# Debye–Waller self-energy from the fluctuating nuclear density

## Question

A crystal has $N$ primitive cells with periodic boundary conditions.

1. Expand the nuclear density to second order in the displacements and derive the resulting electron self-energy.
2. Express it through phonon modes and find its order in the electron-to-nucleus mass ratio.
3. Evaluate its contribution to the direct gap of a model of Ge between 0 and 400 K.

## Premises and conventions

- The elementary charge is $e>0$, and $V$ is the potential energy of an electron. The Coulomb kernel is $v(\mathbf r)=e^2/(4\pi\varepsilon_0|\mathbf r|)$.
- Nucleus $\kappa$ of cell $l$ sits at $\mathbf R_l+\boldsymbol\tau_\kappa+\mathbf u_{l\kappa}$. It carries a rigid, smooth charge distribution $eZ_\kappa f_\kappa$ with $\int f_\kappa\,d^3r=1$. A frozen core may be included in it.
- The phonons are harmonic and in thermal equilibrium, so $\langle\mathbf u_{l\kappa}\rangle=0$. Uniform translations of the crystal are excluded.
- The electron density in the mean potential is held at its clamped-nuclei value $\rho_e^0$. Effects of its change are counted as separate terms.
- Displacements are kept to second order.

## Solution

### Step 1: the mean nuclear density

The nuclear number density, weighted by charge number, is

$$\hat\rho(\mathbf r)=\sum_{l\kappa}Z_\kappa f_\kappa(\mathbf r-\mathbf R_l-\boldsymbol\tau_\kappa-\hat{\mathbf u}_{l\kappa}).$$

Write $f_{l\kappa}(\mathbf r)=f_\kappa(\mathbf r-\mathbf R_l-\boldsymbol\tau_\kappa)$. Taylor expansion gives

$$\hat\rho=\rho^0-\sum_{l\kappa\alpha}Z_\kappa\hat u_{l\kappa\alpha}\,\partial_\alpha f_{l\kappa}+\frac12\sum_{l\kappa\alpha\beta}Z_\kappa\hat u_{l\kappa\alpha}\hat u_{l\kappa\beta}\,\partial_\alpha\partial_\beta f_{l\kappa}+\dots$$

The linear term averages to zero. Hence

$$\langle\hat\rho\rangle-\rho^0=\frac12\sum_{l\kappa\alpha\beta}Z_\kappa\langle u_{l\kappa\alpha}u_{l\kappa\beta}\rangle\,\partial_\alpha\partial_\beta f_{l\kappa}.$$

### Step 2: the self-energy

The mean electrostatic potential energy is

$$V(\mathbf r)=\int v(\mathbf r-\mathbf r')\,[\rho_e^0(\mathbf r')-\langle\hat\rho(\mathbf r')\rangle]\,d^3r'.$$

Its difference from the clamped-nuclei potential is a local correction in the Dyson equation:

$$\Sigma^{DW}(\mathbf r,\mathbf r';\omega)=\delta(\mathbf r-\mathbf r')\,\Sigma^{DW}(\mathbf r).$$

Let $V_{l\kappa}=-Z_\kappa\int v(\mathbf r-\mathbf r')f_{l\kappa}(\mathbf r')\,d^3r'$ be the potential energy due to one nucleus at its reference site. Derivatives can be moved through the convolution, so Step 1 gives

$$\Sigma^{DW}(\mathbf r)=\frac12\sum_{l\kappa\alpha\beta}\langle u_{l\kappa\alpha}u_{l\kappa\beta}\rangle\,\partial_\alpha\partial_\beta V_{l\kappa}(\mathbf r).$$

A displaced nucleus contributes $V_{l\kappa}(\mathbf r-\mathbf u_{l\kappa})$. At fixed $\rho_e^0$, therefore,

$$\frac{\partial^2V}{\partial u_{l\kappa\alpha}\,\partial u_{l'\kappa'\beta}}=\delta_{ll'}\delta_{\kappa\kappa'}\,\partial_\alpha\partial_\beta V_{l\kappa}.$$

The self-energy takes the form

$$\boxed{\Sigma^{DW}(\mathbf r)=\frac12\sum_{l\kappa\alpha}\sum_{l'\kappa'\beta}\langle u_{l\kappa\alpha}u_{l'\kappa'\beta}\rangle\frac{\partial^2V(\mathbf r)}{\partial u_{l\kappa\alpha}\,\partial u_{l'\kappa'\beta}}}$$

The displacement components commute, so their equal-time correlation is real. $\Sigma^{DW}$ is then a real local potential, hence Hermitian. It contains no frequency, hence it is static.

### Step 3: phonon modes

With $\sum_{\kappa\alpha}|e_{\kappa\alpha,\nu}(\mathbf q)|^2=1$, $e_{\kappa\alpha,\nu}(-\mathbf q)=e^*_{\kappa\alpha,\nu}(\mathbf q)$ and $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}$, the displacements are

$$\hat u_{l\kappa\alpha}=\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2NM_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_l}\hat A_{\mathbf q\nu},\qquad \hat A_{\mathbf q\nu}=\hat a_{\mathbf q\nu}+\hat a^\dagger_{-\mathbf q\nu}.$$

In equilibrium $\langle a_{\mathbf q\nu}a^\dagger_{\mathbf q\nu}\rangle=n_{\mathbf q\nu}+1$ and $\langle a^\dagger_{-\mathbf q\nu}a_{-\mathbf q\nu}\rangle=n_{\mathbf q\nu}$, where $n_{\mathbf q\nu}=1/(e^{\hbar\omega_{\mathbf q\nu}/k_BT}-1)$. Thus

$$\langle\hat A_{\mathbf q\nu}\hat A_{\mathbf q'\nu'}\rangle=\delta_{\mathbf q',-\mathbf q}\,\delta_{\nu\nu'}(2n_{\mathbf q\nu}+1).$$

Define the variation along a mode by

$$\Delta_{\mathbf q\nu}=\sum_{l\kappa\alpha}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_l}\frac{\partial}{\partial u_{l\kappa\alpha}}.$$

Inserting the correlation into the boxed formula gives

$$\Sigma^{DW}(\mathbf r)=\frac1{2N}\sum_{\mathbf q\nu}(2n_{\mathbf q\nu}+1)\,\Delta_{\mathbf q\nu}\Delta_{-\mathbf q\nu}V(\mathbf r).$$

The phases cancel in the same-site second derivative. The operator is therefore lattice periodic and conserves $\mathbf k$. For Bloch states normalised over the whole crystal,

$$\boxed{\Sigma^{DW}_{mn}(\mathbf k)=\frac1N\sum_{\mathbf q\nu}g^{DW}_{mn\nu}(\mathbf k,\mathbf q,-\mathbf q)\,(2n_{\mathbf q\nu}+1)}$$

$$g^{DW}_{mn\nu}(\mathbf k,\mathbf q,-\mathbf q)=\frac12\langle\psi_{m\mathbf k}|\Delta_{\mathbf q\nu}\Delta_{-\mathbf q\nu}V|\psi_{n\mathbf k}\rangle.$$

### Step 4: order in the mass ratio

Multiply all nuclear masses by $\lambda$ at fixed force constants. The dynamical matrix scales as $\lambda^{-1}$, so $\omega\propto\lambda^{-1/2}$ and the eigenvectors are unchanged. Then $\hbar/(M\omega)\propto\lambda^{-1/2}$.

For an order estimate, take a force constant $E_h/a_0^2$, with $E_h=\hbar^2/(m a_0^2)$ and electron mass $m$. The zero-point variance is

$$\frac{\hbar}{2M\omega}=\frac{a_0^2}{2}\sqrt{\frac mM}.$$

With a potential curvature of order $E_h/a_0^2$, $\Sigma^{DW}$ is of order $(m/M)^{1/2}E_h$ at zero temperature. The power is the same at fixed $\hbar\omega/k_BT$.

The Fan–Migdal term follows from second-order perturbation theory in the linear variation. If phonon energies are dropped from nonzero electronic denominators, it reads

$$\Sigma^{FM}_{nn}(\mathbf k)=\frac1N\sum_{m\mathbf q\nu}\frac{|\langle\psi_{m\mathbf k+\mathbf q}|\Delta_{\mathbf q\nu}V|\psi_{n\mathbf k}\rangle|^2}{\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k+\mathbf q}}(2n_{\mathbf q\nu}+1).$$

It contains two mode amplitudes, as $\Sigma^{DW}$ does, and so has the same order under these conditions.

At fixed temperature with $k_BT\gg\hbar\omega$, $2n+1\to2k_BT/(\hbar\omega)$. The variance becomes $k_BT/(M\omega^2)$, which does not depend on $\lambda$. The square-root law thus belongs to zero temperature or to fixed $\hbar\omega/k_BT$.

### Step 5: reduction for the diamond structure

Each site has tetrahedral symmetry, and inversion exchanges the two sites. The same-site correlation is therefore $\langle u_\alpha u_\beta\rangle=U(T)\,\delta_{\alpha\beta}$, with one $U$ for both atoms. Poisson's equation gives $\nabla^2V_{l\kappa}=(Ze^2/\varepsilon_0)f_{l\kappa}$, so

$$\Sigma^{DW}(\mathbf r)=\frac{Ze^2}{2\varepsilon_0}\,U(T)\sum_{l\kappa}f_{l\kappa}(\mathbf r).$$

Let $W_n=\sum_{l\kappa}\int|\psi_n|^2f_{l\kappa}\,d^3r$ be the electron's probability density averaged over each ion and summed over ions. The first-order shift of a level is $Ze^2UW_n/(2\varepsilon_0)$. Since $\Sigma^{DW}$ has the crystal symmetry, symmetry-degenerate partners at the valence edge shift equally. The contribution to the direct gap is

$$\Delta E^{DW}(T)=\frac{Ze^2}{2\varepsilon_0}\,(W_c-W_v)\,U(T).$$

### Step 6: the displacement variance

Step 3 gives, for one Cartesian component,

$$U(T)=\frac{\hbar}{2M}\,\frac1N\sum_{\mathbf q\nu}\frac{|e_{\kappa\alpha,\nu}(\mathbf q)|^2}{\omega_{\mathbf q\nu}}(2n_{\mathbf q\nu}+1).$$

Completeness of the eigenvectors makes the total weight $N^{-1}\sum_{\mathbf q\nu}|e_{\kappa\alpha,\nu}|^2$ equal to 1. The model distributes this weight as $3\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, with $\hbar\omega_D=k_B\theta$. Then

$$U(T)=\frac{3\hbar}{2M\omega_D^3}\int_0^{\omega_D}\omega\,(2n+1)\,d\omega.$$

The term 1 integrates to $\omega_D^2/2$. In the other term put $x=\hbar\omega/k_BT$. The result is

$$U(T)=\frac{3\hbar^2}{Mk_B\theta}\left[\frac14+\left(\frac T\theta\right)^2\int_0^{\theta/T}\frac{x\,dx}{e^x-1}\right],\qquad U(0)=\frac{3\hbar^2}{4Mk_B\theta}.$$

### Step 7: numerical illustration

The compiled Debye temperature of Ge is $\theta=$ 373 K (Råsander 2015), and the atomic mass is $M=$ 72.63 amu. The model ion has an assumed charge number $Z=$ 4. The assumed ion-averaged densities are $W_c=$ 0.06 Å$^{-3}$ at the conduction edge and $W_v=$ 0.01 Å$^{-3}$ at the valence edge.

The prefactor multiplying $U$ is 18.1 eV/Å$^2$. The formulas of Steps 5 and 6 give:

| $T$ (K) | $U$ (Å$^2$) | $\Delta E^{DW}$ (meV) |
|---:|---:|---:|
| 0 | 0.00134 | 24.3 |
| 100 | 0.00193 | 35.0 |
| 200 | 0.00315 | 57.0 |
| 300 | 0.00450 | 81.5 |
| 400 | 0.00590 | 107 |

Between 0 and 400 K, the Debye–Waller contribution to the model's direct gap rises by

$$\Delta E^{DW}(T)-\Delta E^{DW}(0)=\text{82.4 meV}.$$

The sign follows from $W_c>W_v$ and the increase of $U$ with temperature. This is the Debye–Waller part of the model's gap shift; the Fan–Migdal part has to be added to it.

The full $\Delta E^{DW}(T)$ is compared with its classical limit, in which $2n+1$ is replaced by $2k_BT/(\hbar\omega)$, for fixed $\theta=$ 373 K, $M=$ 72.63 amu, $Z=$ 4, $W_c=$ 0.06 Å$^{-3}$ and $W_v=$ 0.01 Å$^{-3}$. On cooling, the full result levels off at the zero-point value of 24.3 meV, while the classical line falls towards zero. On heating, the two approach each other, and at 400 K they give 107 and 104 meV.

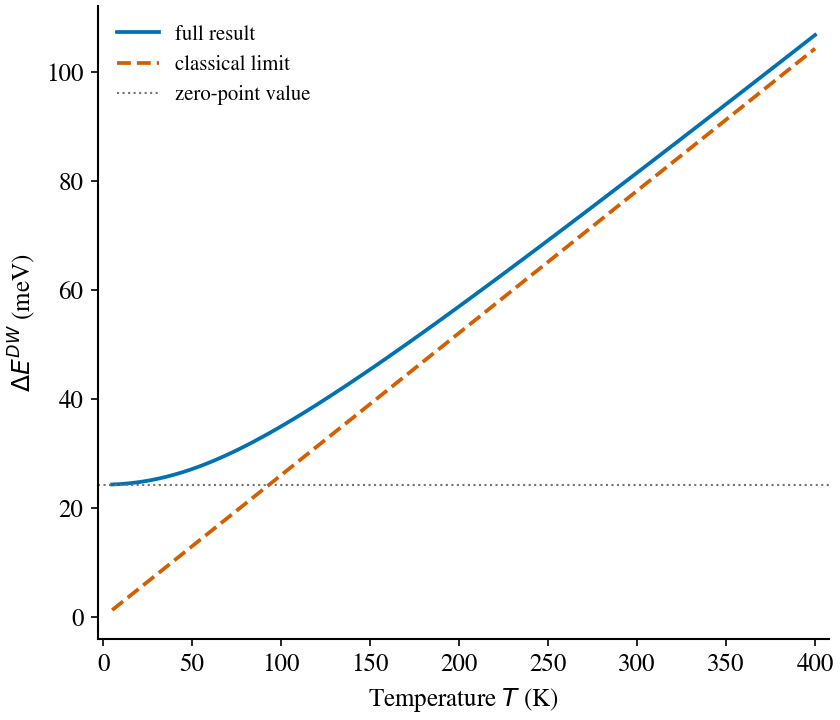

